GLOBAL BOUND AND RANK OF THE LIFTED MASK PROBLEM

1. Premises and conventions

I describe the mask by the complex amplitudes a = (a₁, …, a_N)ᵀ of the N diffraction orders that form the image. The dagger † is the conjugate transpose, the star * is the complex conjugate, 1 also denotes the unit matrix where a matrix is needed, and A ⪰ 0 means that the Hermitian matrix A has no negative eigenvalue. The time factor is e^(−iωt). My premises are these.

(a) The illumination is a sum of mutually incoherent components s with weights w_s ≥ 0. The vector a is the same for every component.

(b) Component s gives the image field E_sq(x) = Σ_m h_msq(x) a_m, where q runs over the Cartesian directions. The functions h contain the pupil, the propagation and the polarisation, and they do not depend on a.

(c) Every complex vector a is allowed if it meets c real conditions of the form a†Q_j a = b_j, with given Hermitian matrices Q_j and real numbers b_j. No further restriction, such as a binary transmission, is imposed.

(d) One of these c conditions is the energy constraint a†a = P with P > 0. It is included in the count c.

(e) The quantity I maximise is a†Q₀a with one Hermitian matrix Q₀, for instance the intensity at one image point.

The mask problem (M) is therefore:

maximise a†Q₀a subject to a†Q_j a = b_j, j = 1, …, c.

2. Lifting makes the intensity linear

The intensity is the weighted sum of squared field components:

I(x) = Σ_s w_s Σ_q |Σ_m h_msq(x) a_m|²
     = Σ_mn a_m* Q_mn(x) a_n,
Q_mn(x) = Σ_s w_s Σ_q h_msq*(x) h_nsq(x).

Exchanging m and n conjugates Q_mn, so Q(x) is Hermitian. I now define

X = aa†, that is X_mn = a_m a_n*.

The cyclic property of the trace gives

a†Qa = tr(a†Qa) = tr(Q aa†) = tr(QX).

So the intensity, which is quadratic in a, is linear in X. The same holds for each condition in (M), and the energy constraint becomes tr X = P.

Which matrices X come from a mask vector? If X = aa† with a ≠ 0, then v†Xv = |a†v|² ≥ 0 for every v, so X ⪰ 0, and its range is spanned by a, so its rank is one. Conversely, a matrix X ⪰ 0 of rank one has the spectral form X = λvv† with λ > 0 and v†v = 1, and a = √λ v gives X = aa†. Problem (M) is thus identical to a linear problem over X ⪰ 0 with the additional condition rank X = 1.

3. Dropping the rank condition gives a global bound

The lifted problem (L) is:

maximise tr(Q₀X) subject to X ⪰ 0 and tr(Q_jX) = b_j, j = 1, …, c.

I assume that at least one X is feasible for (L).

The maximum is attained. The eigenvalues λ_k of a feasible X are non-negative and sum to P, hence

tr(X²) = Σ λ_k² ≤ (Σ λ_k)² = P².

The feasible set is bounded. It is also closed, because it is defined by linear equations and by the closed condition X ⪰ 0. A continuous function on a non-empty compact set attains its maximum, and tr(Q₀X) is continuous. I call the maximum v_L.

Every a feasible for (M) gives a feasible X = aa† with the same objective value. Hence

a†Q₀a ≤ v_L for every feasible mask vector a.

This is a global bound: it refers to all mask vectors, not to the neighbourhood of a starting design.

The bound can be certified by multipliers. Suppose real numbers y_j satisfy

S = Σ_j y_jQ_j − Q₀ ⪰ 0.

For X ⪰ 0, written as Σ_k λ_k v_kv_k†, I have tr(SX) = Σ_k λ_k v_k†Sv_k ≥ 0. For feasible X this reads

tr(Q₀X) ≤ Σ_j y_j b_j.

If a feasible X reaches the right-hand side, it is optimal.

4. An optimum with r² ≤ c exists

Among all optimal matrices of (L) I choose one of smallest rank r. Since tr X = P > 0, r ≥ 1. I claim r² ≤ c, and I prove it by assuming r² > c.

Step 1, factorisation. With the r positive eigenvalues λ_k of X and orthonormal eigenvectors v_k, let V be the N × r matrix with columns √λ_k v_k. Then X = VV†, and V has full column rank.

Step 2, a direction that keeps all conditions. For a Hermitian r × r matrix Δ and real t, I set

X(t) = V(1 + tΔ)V†.

The conditions stay fulfilled for all t if

tr(Q_jVΔV†) = tr(V†Q_jV Δ) = 0, j = 1, …, c.

The trace of a product of two Hermitian matrices is real, so these are c real homogeneous linear equations. The matrix Δ has r real diagonal elements and r(r − 1)/2 complex elements above the diagonal, which makes r + r(r − 1) = r² real unknowns. Because r² > c, a solution Δ ≠ 0 exists.

Step 3, the objective does not change. For small |t| the matrix 1 + tΔ is positive definite, so X(t) is feasible for both signs of t. The objective is

tr(Q₀X(t)) = v_L + t tr(V†Q₀V Δ).

If the coefficient of t were non-zero, one sign of t would give a value above v_L, which contradicts optimality. The coefficient is zero. For this reason the objective does not add to the count c.

Step 4, the rank drops. The energy constraint is among the conditions, so tr(V†V Δ) = 0. Here V†V is positive definite. If Δ were non-zero with no negative eigenvalue, this trace would be positive. Hence Δ has a negative eigenvalue. Let δ < 0 be the smallest one, and let t* = 1/|δ|. The eigenvalues of 1 + t*Δ are then non-negative, and at least one is zero. Since V has full column rank, X(t*) has the rank of 1 + t*Δ, which is less than r. But X(t*) is feasible and has the objective value v_L. This contradicts the choice of r.

The assumption was false, so there is an attained optimum with

r² ≤ c.

For c ≤ 3 this leaves r = 1. Then X = aa†, the vector a is feasible for (M), and it reaches the upper bound v_L. The two problems have the same maximum:

c ≤ 3 ⇒ max(M) = max(L).

The statement concerns the existence of a rank-one optimum. It does not say that every optimum of (L) has rank one; section 6 has an example.

Inequalities. Suppose some conditions read tr(Q_jX) ≤ b_j, including possibly tr X ≤ P. The feasible set is still compact, so if it is non-empty an optimal X exists. I fix all c values tr(Q_jX) at those of this X and repeat the argument with these values as equalities. If X = 0, the vector a = 0 represents it. Otherwise its trace is positive and the proof applies unchanged. So c ≤ 3 again gives an optimal mask vector.

5. The two-beam immersion grating

Two plane waves travel at angles ±θ to the optical axis in a medium of refractive index n, and I evaluate the image in that medium. With vacuum wavelength λ, their transverse wave numbers are ±K/2, where

K = 4πn sin θ/λ = 2π/p, so p = λ/(2n sin θ).

Here p is the period of the image. A fraction f of the energy in each order is TE polarised, and the remainder is TM polarised and incoherent with it. The mask amplitudes a₁, a₂ are the same for both polarisations, as premise (a) demands.

The TE unit vectors of the two waves are parallel, with scalar product 1. The TM unit vectors are (cos θ, 0, −sin θ) and (cos θ, 0, sin θ), with scalar product cos²θ − sin²θ = cos 2θ. The interference term therefore carries the factor

κ = f + (1 − f) cos 2θ.

With the phase factors e^(iKx/2) and e^(−iKx/2), section 2 gives Q₁₁ = Q₂₂ = 1 and Q₁₂ = κe^(−iKx) = Q₂₁*. The intensity is

I(x) = tr(Q(x)X) = tr X + 2κ Re(X₂₁e^(−iKx)).

The oscillating term averages to zero over a period, so tr X = P fixes the mean image intensity. This is the meaning of the energy constraint here.

Every Hermitian 2 × 2 matrix with trace P can be written with a real b and a complex ρ as

X₁₁ = (P/2)(1 + b), X₂₂ = (P/2)(1 − b), X₂₁ = (P/2)ρ = X₁₂*.

Its determinant is (P²/4)(1 − b² − |ρ|²). As the trace is positive, X ⪰ 0 holds exactly when

b² + |ρ|² ≤ 1,

and the rank is one exactly when equality holds. The feasible matrices fill a ball, and the mask vectors form its surface. The intensity becomes

I(x) = P[1 + κ Re(ρe^(−iKx))].

6. Three conditions and four conditions

I take κ ≠ 0 and impose c = 3 conditions: tr X = P, I(0) = P and I(p/4) = P. Since Kp/4 = π/2, the last two give Re ρ = 0 and Im ρ = 0. The number b is free between −1 and 1. Let the objective be the intensity at any chosen point. It equals P for every feasible X, so all of them are optimal.

One optimum is X = (P/2)·1, with rank 2. Here r² = 4 > 3, so the rank can be lowered. With V = √(P/2)·1 the equations of step 2 give tr Δ = 0 and Δ₂₁ = 0, solved by Δ = diag(1, −1). Then

X(t) = (P/2) diag(1 + t, 1 − t),

and t* = 1 leads to X = diag(P, 0), which is the mask vector a = (√P, 0)ᵀ.

Now I add a fourth condition, equal energy in both orders: |a₁|² − |a₂|² = 0. This gives b = 0. The matrix X = (P/2)·1 is then the single feasible point of (L), with r² = 4 = c. A mask vector would need a₂a₁* = 0 together with |a₁|² = |a₂|² = P/2, which is impossible. So (L) has a solution and (M) has none. The limit c ≤ 3 cannot be raised to 4 without further premises.

7. Bright point against dark point, in closed form

For the illustration I use c = 2 conditions, the energy constraint tr X = P and a prescribed intensity I(0) = D at the dark point x = 0. I maximise the intensity at a bright point x_b. Let κ > 0 and

γ = Kx_b with 0 < γ < π,
m = (P − D)/(κP) with 0 < m < 1.

The dark condition P(1 + κ Re ρ) = D gives Re ρ = −m. The objective is

I(x_b) = P[1 + κ(−m cos γ + Im ρ sin γ)].

Since sin γ > 0, I want Im ρ as large as possible. The ball condition gives (Im ρ)² ≤ 1 − m² − b², so the maximum lies at b = 0 and Im ρ = √(1 − m²). Therefore

I_max = P[1 + κ(√(1 − m²) sin γ − m cos γ)].

At this point |ρ| = 1, so X has rank one. The mask vector, up to a common phase, is

a = √(P/2) (1, e^(iψ))ᵀ, ψ = arccos(−m).

The multipliers of section 3 confirm the bound independently. I need y₀·1 + y₁Q(0) − Q(x_b) ⪰ 0. The matrix Q(x_b) − y₁Q(0) has diagonal elements 1 − y₁ and off-diagonal elements of modulus κ|e^(iγ) − y₁|, so the smallest admissible y₀ is its larger eigenvalue,

y₀ = 1 − y₁ + κ|e^(iγ) − y₁|.

I choose y₁ = cos γ + m sin γ/√(1 − m²). Then

|e^(iγ) − y₁|² = sin²γ + m² sin²γ/(1 − m²) = sin²γ/(1 − m²).

With D = P(1 − κm) the bound is

y₀P + y₁D = P[1 + κ(sin γ/√(1 − m²) − my₁)]
          = P[1 + κ(√(1 − m²) sin γ − m cos γ)],

which equals I_max. If y₀ and y₁ are also non-negative, the same bound holds for tr X ≤ P and I(0) ≤ D, because then y₀ tr X + y₁I(0) ≤ y₀P + y₁D.

8. Numerical illustration

I take a wavelength of 193 nm, an image period of 80 nm and a bright point at x_b = 25 nm. The immersion medium has an assumed index of 1.44, and the TE fraction is assumed to be f = 0.9. Intensities are in units of the prescribed mean, so P = 1, and the dark intensity is D = 0.3. The results belong to this model grating.

First the geometry. The grating needs n sin θ = λ/(2p) = 1.21. This exceeds 1, so the two waves would be evanescent in a gap of index 1, while in the chosen medium they propagate at θ = 56.9°. The interference factor is κ = 0.860.

Next the parameters of the optimum:

m = 0.814
γ = 112°
ψ = 145°

The requirements κ > 0, 0 < m < 1 and 0 < γ < π are met. The closed form gives

I_max = 1.729.

The multipliers are y₀ = 1.45 and y₁ = 0.913, and y₀P + y₁D = 1.729, the same value. Both multipliers are positive, so replacing the two equalities by upper limits would not allow a brighter point.

For comparison, the feasible matrix with b = 0 and ρ = −m has two positive eigenvalues, P(1 ± m)/2, and gives I(x_b) = 1.268. Moving Im ρ from zero to √(1 − m²) raises the intensity to I_max and removes one eigenvalue.

The optimal mask sends equal energy into both orders, with |a₁| = |a₂| = 0.707 and a relative phase of 145°. Its image is I(x) = P[1 + κ cos(ψ − Kx)], with its maximum at x = 32.1 nm. No other choice of the two complex amplitudes with the same energy and the same dark intensity gives more than 1.729 at x_b.

Both images start from the same dark intensity at x = 0, but at x_b the optimal mask is clearly brighter than the rank-two matrix with b = 0 and ρ = −m. The curves show I(x) over one period for these two feasible matrices, with p = 80 nm, κ = 0.860, P = 1 and D = 0.3 held fixed.

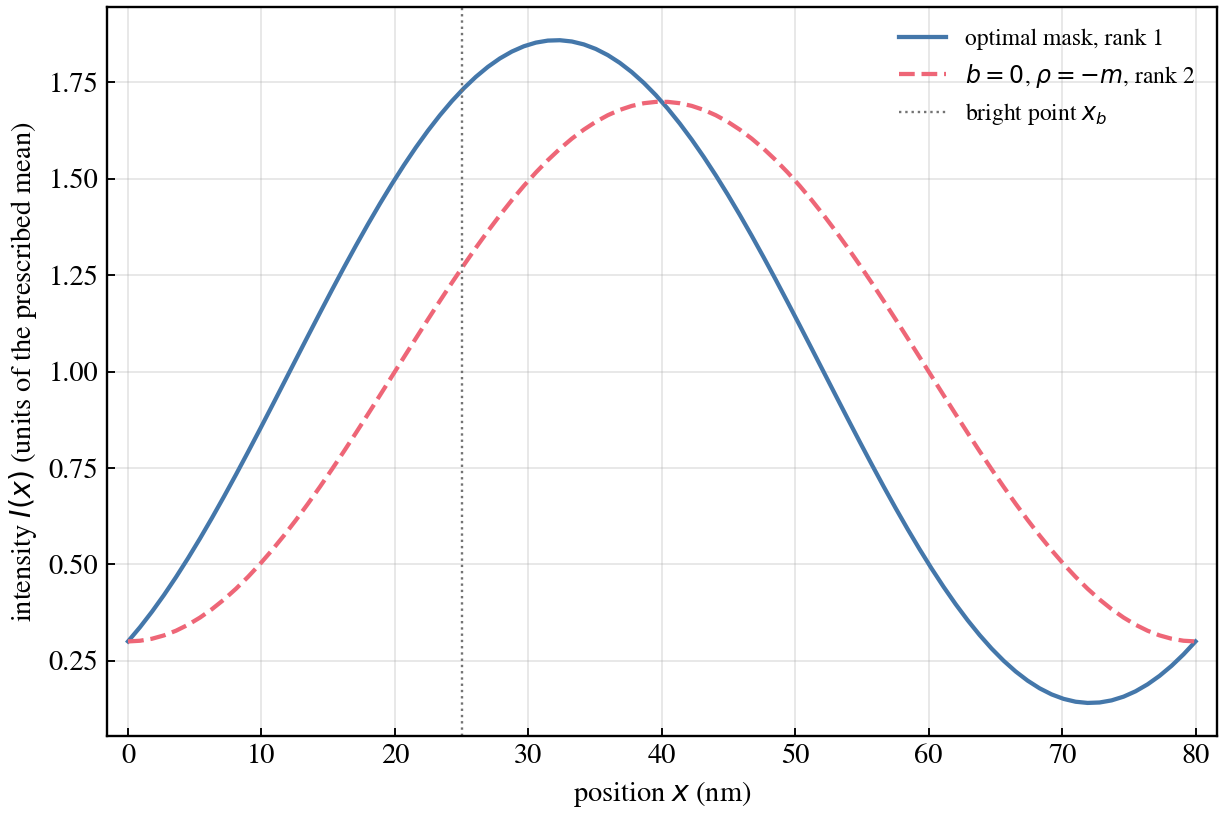

